# Random anisotropy in nanocrystalline nickel: the averaging length and the $D^6$ law

In a film of small grains, exchange ties together the magnetisation of neighbouring grains whose easy axes point in different directions. The anisotropies then partly cancel. This tutorial derives how much anisotropy is left, over what length the cancellation acts, and how a coherent anisotropy, such as one caused by strain, changes the answer.

## 1. Premises and conventions

1. The magnetisation has constant magnitude and lies in the film plane. Its direction is an angle $\theta(\mathbf r)$.
2. The exchange energy density is $A|\nabla\theta|^2$, with no factor $1/2$. Exchange acts across grain boundaries as it does inside grains.
3. The grains are cubes of edge $D$. Grain $i$ has one easy axis in the film plane, at angle $\varphi_i$, and the anisotropy energy density $-K_1\cos^2(\theta-\varphi_i)$ with $K_1>0$.
4. The angles $\varphi_i$ are independent and uniformly distributed over $[0,\pi)$.
5. Stray fields, applied fields and thermal agitation are left out. The state of lower energy is preferred.

The number $d$ counts the directions in which the grain pattern varies. For $d=1$ and $d=2$ the pattern is uniform along the remaining directions, and $d>3$ is a formal extension. A film has $d=3$ when its thickness and its lateral size exceed the averaging length $L$ found below.

## 2. What remains after averaging over $N$ grains

The identity $\cos^2 x=(1+\cos 2x)/2$ turns the anisotropy energy density of one grain into

$$-\frac{K_1}{2}-\frac{K_1}{2}\cos 2(\theta-\varphi_i).$$

Take a block of $N$ grains that share one angle $\theta$. A sum of cosines of the same argument $2\theta$ with different phases is again such a cosine, so the average energy density of the block is

$$-\frac{K_1}{2}-\frac{K_b}{2}\cos 2(\theta-\Phi),\qquad K_b\,e^{2i\Phi}=\frac{K_1}{N}\sum_{j=1}^{N}e^{2i\varphi_j}.$$

The block thus has its own easy axis $\Phi$ and its own anisotropy constant $K_b$, which is the difference between its highest and lowest energy density. The mean square of $K_b$ is

$$\langle K_b^2\rangle=\frac{K_1^2}{N^2}\sum_{j,k}\left\langle e^{2i(\varphi_j-\varphi_k)}\right\rangle .$$

Each of the $N$ terms with $j=k$ equals 1. A term with $j\neq k$ factorises because the axes are independent, and each factor vanishes because $e^{2i\varphi}$ averages to zero over $[0,\pi)$. Let $\langle K\rangle$ denote the root mean square of $K_b$. Then

$$\langle K\rangle=\frac{K_1}{\sqrt N}.\tag{1}$$

A block of edge $L$ contains $N=(L/D)^d$ grains, so

$$\langle K\rangle=K_1\left(\frac{D}{L}\right)^{d/2}.\tag{2}$$

The length $L$ is still unknown. It follows from a competition between exchange and the anisotropy in (2).

## 3. When does a uniform state give way?

Start from a uniform state $\theta=\theta_0$. Divide the sample into blocks of edge $L\gg D$ and turn the magnetisation in each block by $\pm a f(\mathbf r)$, where

$$f=\prod_{n=1}^{d}\sin\frac{\pi x_n}{L},\qquad 0\le x_n\le L .$$

Since $f$ vanishes on the block surfaces, $\theta$ stays continuous and the sign can be chosen separately in each block. The amplitude $a$ is a fixed angle that does not depend on $L$.

**Exchange cost.** Each of the $d$ derivatives contributes a factor $(\pi/L)^2$. The squared sines and cosines each average to $1/2$. The mean cost per volume is therefore

$$\frac{c_1A}{L^2},\qquad c_1=\frac{d\,\pi^2a^2}{2^d}.\tag{3}$$

**Anisotropy gain.** Write $\psi_i=\theta_0-\varphi_i$. The addition theorem gives

$$\cos(2\psi_i\pm2af)-\cos2\psi_i=\cos 2\psi_i\,(\cos 2af-1)\mp\sin2\psi_i\,\sin2af .$$

The first term on the right averages to zero over the random axes, whichever sign was chosen, because it does not contain the sign. The second term changes the energy of the block by

$$\pm\frac{K_1}{2}S,\qquad S=\sum_i s_i\sin2\psi_i,\qquad s_i=\int_{\text{grain }i}\sin(2af)\,dV .$$

Here $dV$ is the volume element in $d$ dimensions. Choosing the favourable sign in each block lowers the energy by $K_1|S|/2$.

The mean of $\sin^2 2\psi_i$ is $1/2$ and different grains are independent, so $\langle S^2\rangle=\tfrac12\sum_i s_i^2$. For $D\ll L$ the function $f$ is nearly constant in a grain, and the sum becomes an integral:

$$\sum_i s_i^2= D^d\int_{\text{block}}\sin^2(2af)\,dV=g\,D^dL^d .$$

The pure number $g$ is the block average of $\sin^2(2af)$. By the central limit theorem, $S$ is normally distributed for many grains. A normal variable of zero mean has mean magnitude $\sqrt{2/\pi}$ times its root mean square, hence

$$\langle|S|\rangle=\sqrt{\frac{2}{\pi}}\sqrt{\frac g2}\,(DL)^{d/2}=\sqrt{\frac g\pi}\,(DL)^{d/2}.$$

Multiplication by $K_1/2$ and division by the block volume $L^d$ give the mean gain per volume:

$$c_2K_1\left(\frac DL\right)^{d/2},\qquad c_2=\frac12\sqrt{\frac g\pi}.\tag{4}$$

This has the form of (2), times a pure number.

**Comparison.** The ratio of gain to cost is

$$\frac{\text{gain}}{\text{cost}}=\frac{c_2}{c_1}\,\frac{K_1D^{d/2}}{A}\,L^{(4-d)/2}.\tag{5}$$

For $d<4$ the exponent of $L$ is positive. However small $K_1$ is, the ratio exceeds 1 once $L$ is large enough, and the turned state then has lower energy than the uniform one. Random axes therefore break uniform order in a sufficiently large sample for $d<4$. This is the Imry–Ma argument applied to random anisotropy. For $d>4$ the ratio falls as $L$ grows, so these long-wavelength turns do not pay.

## 4. The averaging length and the Herzer law

Below the length at which gain equals cost, exchange wins against a turn by the given angle. Above it, the random anisotropy wins. This crossover sets the block size:

$$\frac{c_1A}{L^2}=c_2K_1\left(\frac DL\right)^{d/2}.$$

The ratio $c_1/c_2$ depends on the shape and the angle of the turn, but not on $A$, $K_1$ or $D$. The convention used from here on sets $c_1/c_2=1$. With (2), the balance becomes

$$L=\sqrt{\frac{A}{\langle K\rangle}}.\tag{6}$$

It is useful to define the exchange length of a single grain's anisotropy,

$$L_0=\sqrt{\frac A{K_1}}.$$

Dividing $A/L^2=K_1(D/L)^{d/2}$ by $K_1$ gives $L_0^2/L^2=(D/L)^{d/2}$. Collecting powers of $L$ gives $L^{(4-d)/2}=L_0^2D^{-d/2}$, and therefore

$$L=L_0\left(\frac{L_0}{D}\right)^{d/(4-d)}.\tag{7}$$

Inserting this into $\langle K\rangle=A/L^2=K_1L_0^2/L^2$ yields

$$\langle K\rangle=K_1\left(\frac D{L_0}\right)^{2d/(4-d)}.\tag{8}$$

For $d=3$ the results are

$$L=\frac{L_0^4}{D^3},\qquad \langle K\rangle\equiv K_H=K_1\left(\frac D{L_0}\right)^6=\frac{K_1^4D^6}{A^3}.\tag{9}$$

The second expression is the Herzer $D^6$ law. The premise $D\ll L$ requires $D\ll L_0$, because (9) gives $L/D=(L_0/D)^4$.

The powers in (9) follow from the balance, while the prefactor follows from the convention. If $c_1/c_2=s$ were kept, (5) shows that $L$ would be multiplied by $s^2$ for $d=3$. By (2), $\langle K\rangle$ would then be multiplied by $s^{-3}$.

**Cubic grains.** The power law does not depend on having one easy axis per grain. Consider a cubic grain with a cube axis along the film normal and first anisotropy constant $K_c$. If $\psi$ is the in-plane angle between the magnetisation and another cube axis, its energy density is

$$K_c\cos^2\psi\sin^2\psi=\frac{K_c}{8}(1-\cos4\psi).$$

The difference between highest and lowest value is $|K_c|/4$. Averaging replaces $e^{2i\varphi}$ by $e^{4i\varphi}$, whose independent terms again add to a mean square $N$. Equation (1) then holds with $|K_c|/4$ in place of $K_1$, and the same balance gives the same power of $D$.

## 5. A coherent anisotropy changes the power

Return to grains with one easy axis and add an anisotropy common to all grains, $-K_u\cos^2\theta$ with $K_u>0$. Let the magnetisation lie along this common axis, so $\theta_0=0$. The turn of section 3 now costs an extra $K_u\sin^2(af)$, whose block average is $c_3K_u$ with a pure number $c_3$. For $d=3$ the ratio of gain to cost becomes

$$\frac{c_2K_1(D/L)^{3/2}}{c_1A/L^2+c_3K_u}=c_2K_1D^{3/2}\,\frac{L^{1/2}}{c_1A+c_3K_uL^2}.$$

Setting the derivative with respect to $L$ to zero gives $c_1A=3c_3K_uL^2$. The random axes thus act most strongly at a length proportional to $\sqrt{A/K_u}$. With the pure number set to one, as in (6), the averaging length is

$$L_u=\sqrt{\frac A{K_u}}.\tag{10}$$

The coherent term adds to the block average of section 2:

$$K_b\,e^{2i\Phi}=K_u+\frac{K_1}{N}\sum_{j=1}^{N}e^{2i\varphi_j}.$$

The cross terms vanish on averaging, so the two contributions add in quadrature:

$$\langle K\rangle^2=K_u^2+\frac{K_1^2}{N}.\tag{11}$$

With $N=(L/D)^3$ and $L=\sqrt{A/\langle K\rangle}$ this is one equation for $\langle K\rangle$:

$$\langle K\rangle^2=K_u^2+K_1^2D^3\left(\frac{\langle K\rangle}{A}\right)^{3/2}.\tag{12}$$

For $K_u=0$ it returns (9). To treat dominant $K_u$, define

$$\eta=\frac{K_1^2D^3}{A^{3/2}K_u^{1/2}}=\sqrt{\frac{K_H}{K_u}} .$$

Division of (12) by $K_u^2$ gives, with $k=\langle K\rangle/K_u$,

$$k^2=1+\eta\,k^{3/2}.$$

For $\eta\ll1$, replace $k$ by 1 in the last term, which already contains $\eta$. Then $k=\sqrt{1+\eta}\approx1+\eta/2$ to first order. The shift $\delta K=\langle K\rangle-K_u$ is

$$\delta K=\frac{\eta K_u}{2}=\frac{K_1^2D^3K_u^{1/2}}{2A^{3/2}}=\frac12\sqrt{K_HK_u}.\tag{13}$$

The power of $D$ has dropped from six to three because $L$ is now fixed by $K_u$ and no longer grows as the grains shrink.

Two quantities must be kept apart. The random part of the block anisotropy has root mean square $K_1/\sqrt N=\sqrt\eta\,K_u$, which varies as $D^{3/2}$. The shift $\delta K$ is quadratic in this random part and varies as $D^3$.

## 6. Strain as the source of $K_u$

Let the polycrystal be elastically isotropic on average, with shear modulus $G$ and isotropic saturation magnetostriction $\lambda_s$. For principal stresses $\sigma_x$ and $\sigma_y$ in the film plane, the magnetoelastic energy density is, up to a constant,

$$-\frac32\lambda_s(\sigma_x-\sigma_y)\cos^2\theta .$$

Hooke's law gives $\sigma_x-\sigma_y=2G(\varepsilon_x-\varepsilon_y)$, since the terms containing the volume change cancel in the difference. With the common easy axis as the new zero of $\theta$,

$$K_u=3G\,|\lambda_s|\,|\varepsilon_x-\varepsilon_y| .\tag{14}$$

If randomly oriented cubic grains all have the same strain, $G$ is the Voigt average

$$G=\frac{C_{11}-C_{12}+3C_{44}}5.\tag{15}$$

## 7. Illustration: an electrodeposited nickel film

Take a film 20000 nm thick with grains of 10 nm. The model uses an assumed exchange constant $A$ = 8 × 10⁻¹² J/m and an assumed single-axis grain anisotropy $K_1$ = 5000 J/m³. The magnetic results below belong to this model.

**Without strain.** The single-grain exchange length is $L_0$ = 40.0 nm. Equation (9) gives $L$ = 2560 nm, which is smaller than the film thickness, so $d=3$ applies for a laterally larger film. A block contains $N$ = 1.68 × 10⁷ grains, and the remaining anisotropy is

$K_H$ = 1.22 J/m³.

**With strain.** Let the two in-plane strains differ by 1.2 × 10⁻⁴, and let the assumed magnitude of $\lambda_s$ be 3 × 10⁻⁵. The compiled room-temperature elastic constants of nickel listed by Blaschke are $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. The steps are:

| Quantity | Equation | Value |
|---|---|---|
| Shear modulus $G$ | (15) | 93.2 GPa |
| Coherent anisotropy $K_u$ | (14) | 1010 J/m³ |
| Averaging length $L_u$ | (10) | 89.2 nm |
| Expansion parameter $\eta$ | section 5 | 0.0348 |
| Random part $\sqrt\eta\,K_u$ | section 5 | 188 J/m³ |
| Shift $\delta K$ | (13) | 17.5 J/m³ |

Since $\eta$ is below one tenth, the expansion behind (13) applies. The shift $\delta K$ is larger than $K_H$: strain shortens the averaging length, fewer grains share a block, and their axes cancel less completely. Doubling the grain size at fixed $K_u$ multiplies $K_H$ by 64 in (9), but $\delta K$ by 8 in (13).

The plot below shows $K_H$ without strain and the shift $\delta K$ at fixed $K_u$ = 1010 J/m³ against the grain size, with $A$ = 8 × 10⁻¹² J/m and $K_1$ = 5000 J/m³. On the logarithmic axes the strain-free line is twice as steep as that of (13), and it stays below the shift over the whole range. The full solution of (12) follows (13) for small grains and rises slightly above it for the largest ones, where $\eta$ is no longer very small.

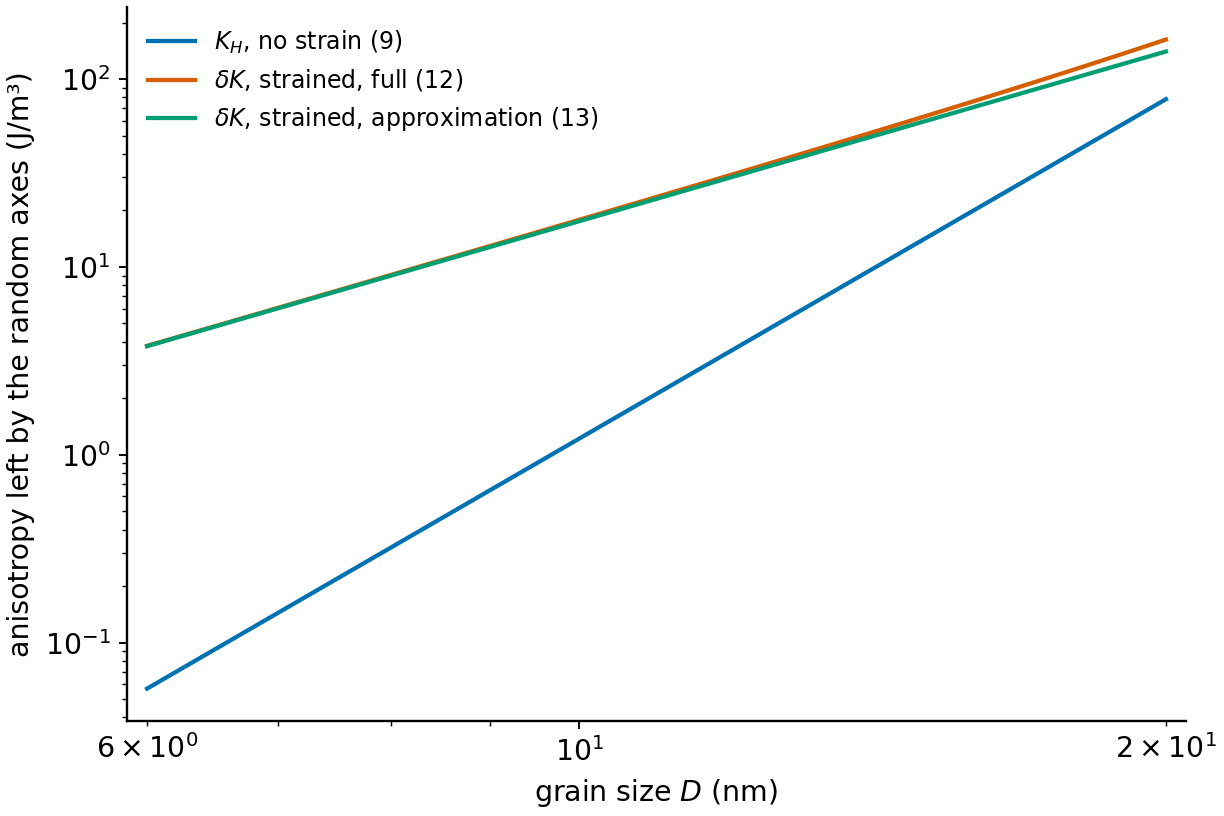

